# Equal group velocities at an ionisation threshold in GaN

## The general rule

An electron with wavevector $\mathbf K$ and energy $E_i(\mathbf K)$ lifts a valence electron out of state $\mathbf k_v$. Two conduction electrons remain, at $\mathbf k_1$ and $\mathbf k_2$. Modulo a reciprocal lattice vector,

$$\mathbf K=\mathbf k_1+\mathbf k_2-\mathbf k_v,\qquad E_i(\mathbf K)=F\equiv E_c(\mathbf k_1)+E_c(\mathbf k_2)-E_v(\mathbf k_v).$$

The bands are differentiable at these states, and $\mathbf v=\nabla_{\mathbf k}E/\hbar$.

**Predict:** how does $F$ change at fixed $\mathbf K$?

Since $\delta\mathbf k_v=\delta\mathbf k_1+\delta\mathbf k_2$,

$$\delta F=\hbar(\mathbf v_1-\mathbf v_v)\cdot\delta\mathbf k_1+\hbar(\mathbf v_2-\mathbf v_v)\cdot\delta\mathbf k_2 .$$

A minimum of $F$ therefore requires $\mathbf v_1=\mathbf v_2=\mathbf v_v$. The hole's velocity is $\mathbf v_v$, that of the empty valence state.

Define a threshold as a local minimum of $E_i$ over allowed processes, with $\mathbf v_i\neq0$. If the three velocities differed, $F$ could be shifted to first order in either direction at fixed $\mathbf K$. That shift could restore energy conservation after a small change of $\mathbf K$ that lowers $E_i$, contradicting the minimum. The rule thus holds at threshold.

## One cosine per band

Restrict all wavevectors to the Γ–M line and write $x=kd$, with M at $x=\pi$. Measured from the valence top, the model bands are

$$E_c=E_g+A(1-\cos x),\qquad E_v=-A(1-\cos x).$$

The gap is the compiled GaN value, 3.44 eV (300 K; Wing 2021). The amplitude $A=$ 5 eV and row spacing $d=$ 0.28 nm are assumed. The initiating electron is in the same conduction band, and the final electrons have opposite spins, so they may share a wavevector.

**Predict:** how is a total phase $X=Kd$, with $0<X\le\pi$, shared?

Let $x_h=-x_v$. Then $x_1+x_2+x_h=X$ modulo $2\pi$, and

$$F=2E_g+A(3-\cos x_1-\cos x_2-\cos x_h).$$

Stationarity makes the three sines equal, so the cosines agree up to sign. Mixed signs give a cosine sum of at most 1. Equal phases $X/3+2\pi n/3$ do best at $n=0$, with sum $3\cos(X/3)\ge3/2$. The minimum is $x_1=x_2=x_h=X/3$.

## Finding the threshold

**Predict:** what must $E_c(X)$ equal?

It must equal the minimum of $F$. With $c=\cos(X/3)$ and $g=E_g/A$,

$$6c-4c^3-2=g .$$

The left side rises from 0 as $c$ falls from 1 to $1/\sqrt2$. For $0<g\le2\sqrt2-2$ the first crossing is

$$c=\sqrt2\cos\!\left[\frac13\arccos\!\left(-\frac{2+g}{2\sqrt2}\right)\right].$$

Because $E_c$ rises up to M, this crossing has the lowest initiating energy. Here $X=$ 1.76 rad, and the initiating electron lies 5.96 eV above the conduction edge.

Setting $E_c(X)$ equal to the minimum of $F$ means finding where two curves cross, drawn here against the total phase $X$ for $E_g=$ 3.44 eV and $A=$ 5 eV. To the left of the marked threshold the initiating electron has less energy than the final states need. The curves cross again closer to M, but there $E_c$ is higher, so the first crossing is the threshold.

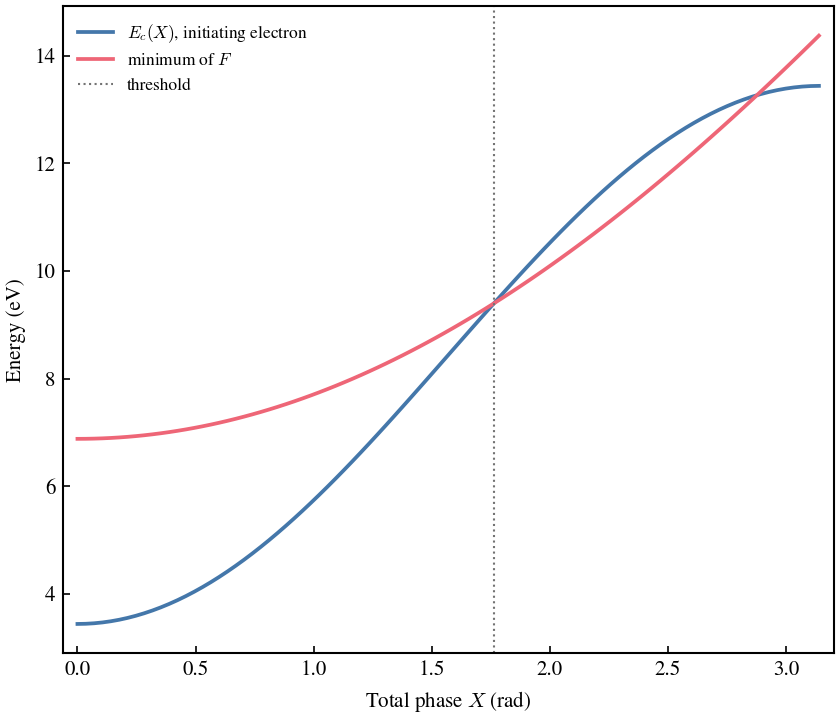

| State | Phase (rad) | Energy (eV) | Velocity (m/s) |
|---|---:|---:|---:|
| Initiating electron | 1.76 | 9.40 | 2.09 × 10⁶ |
| Each final electron | 0.588 | 4.28 | 1.18 × 10⁶ |
| Empty valence state | −0.588 | −0.839 | 1.18 × 10⁶ |

The last two velocities agree, as the general rule requires. The initiating electron is faster: the rule does not equate its velocity with theirs.

## Break the equality

**Predict:** add 0.1 rad to each final electron's phase $X/3$ and subtract twice that from $x_h$. Does the required energy fall?

Total momentum is unchanged, but the velocities now differ. Solving energy conservation again puts the initiating electron 6.26 eV above the conduction edge, higher than before.